\section{Shift of a satellite array by a spectator electron}

\subsection*{Problem}

In Sn$^{8+}$, the array $4d^{4}5s5p\to4d^{5}5s$ is the $4d$--$5p$ emission with a $5s$ spectator. Removing the spectator gives the parent array $4d^{4}5p\to4d^{5}$ of Sn$^{9+}$. Treat both ions with the same frozen orbitals and a nonrelativistic Hamiltonian. The model uses these assumed values:
\begin{itemize}
\item direct integrals $F^0(5p,5s)=13\,\mathrm{eV}$ and $F^0(4d,5s)=15.5\,\mathrm{eV}$;
\item exchange integrals $G^1(5p,5s)=8\,\mathrm{eV}$ and $G^2(4d,5s)=1.7\,\mathrm{eV}$;
\item mean parent photon energy $E_0=90\,\mathrm{eV}$;
\item standard deviation $\sigma=2\,\mathrm{eV}$ for each array, taken as a Gaussian in photon energy.
\end{itemize}
Each Gaussian is centred at the difference of the configuration-average energies, upper minus lower. Find the satellite shift $\delta$, the satellite's central photon energy and vacuum wavelength, and the area shared by the two Gaussians when each has unit area.

\subsection*{Solution}

\paragraph{Configuration energies.} Let $W(x,s)$ be the average repulsion, direct plus exchange, between an electron in subshell $x$ and the spectator $s$. Let $I_s$ collect the spectator's one-electron energy and its interaction with the closed shells. Adding $s=5s$ raises the average energies by
\begin{align}
\Delta E_{\mathrm{up}}&=I_s+4W(4d,s)+W(5p,s),\\
\Delta E_{\mathrm{low}}&=I_s+5W(4d,s).
\end{align}
Their difference is the shift of the photon energy:
\begin{equation}
\delta=W(5p,5s)-W(4d,5s).
\end{equation}

\paragraph{Pair energies.} With radial functions $P(r)$ normalised by $\int_0^\infty P^2\,dr=1$, the Slater integrals are
\begin{align}
F^0(x,s)&=\frac{e^2}{4\pi\varepsilon_0}\iint\frac{P_x^2(r)P_s^2(r')}{r_>}\,dr\,dr',\\
G^k(x,s)&=\frac{e^2}{4\pi\varepsilon_0}\iint\frac{r_<^k}{r_>^{k+1}}P_x(r)P_s(r)P_x(r')P_s(r')\,dr\,dr'.
\end{align}
The $s$ density is spherical, so the direct energy is $F^0$. In the exchange energy, the angular integral of $Y_{lm}^*Y_{kq}Y_{00}$ selects $k=l$, $q=m$ and equals $1/\sqrt{4\pi}$. The multipole factor $4\pi/(2l+1)$ then gives $G^l/(2l+1)$ for parallel spins and every $m$. Half of the spin pairs are parallel, hence
\begin{equation}
W(nl,s)=F^0(nl,s)-\frac{G^l(nl,s)}{2(2l+1)}.
\end{equation}

\paragraph{Shift.} For $l=1$ and $l=2$,
\begin{align}
W(5p,5s)&=13\,\mathrm{eV}-\frac{8\,\mathrm{eV}}{6}=11.67\,\mathrm{eV},\\
W(4d,5s)&=15.5\,\mathrm{eV}-\frac{1.7\,\mathrm{eV}}{10}=15.33\,\mathrm{eV},\\
\delta&=-3.66\,\mathrm{eV}.
\end{align}
The satellite is centred at
\begin{equation}
E_s=E_0+\delta=86.34\,\mathrm{eV},\qquad
\lambda_s=\frac{hc}{E_s}=14.36\,\mathrm{nm},
\end{equation}
compared with $hc/E_0=13.78\,\mathrm{nm}$ for the parent.

\paragraph{Overlap.} The equal-width Gaussians cross midway between their centres. The shared area consists of two equal tails, each starting $|\delta|/2$ from its own centre:
\begin{equation}
S=\operatorname{erfc}\!\left(\frac{|\delta|}{2\sqrt2\,\sigma}\right)=0.36.
\end{equation}

The plot below shows the two unit-area Gaussians against photon energy, both with $\sigma=2\,\mathrm{eV}$. They cross at 88.17 eV, and the shared area $S$ is the region beneath the lower of the two curves.

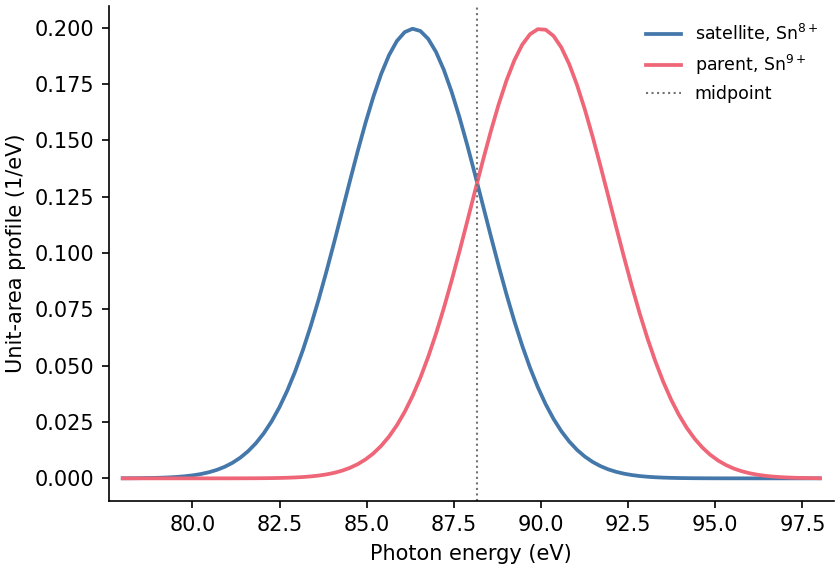

\paragraph{Role of radial extent.} The direct integrals contribute $-2.50\,\mathrm{eV}$ to $\delta$, and exchange contributes $-1.16\,\mathrm{eV}$. If $P_{4d}^2$ and $P_{5p}^2$ were equal, the direct part would vanish, leaving
\begin{equation}
\delta=\frac{G^2(4d,5s)}{10}-\frac{G^1(5p,5s)}{6}.
\end{equation}
A small shift therefore requires the direct and exchange differences to be small together, or to cancel. At fixed $\sigma$, a smaller $|\delta|$ gives a larger shared area.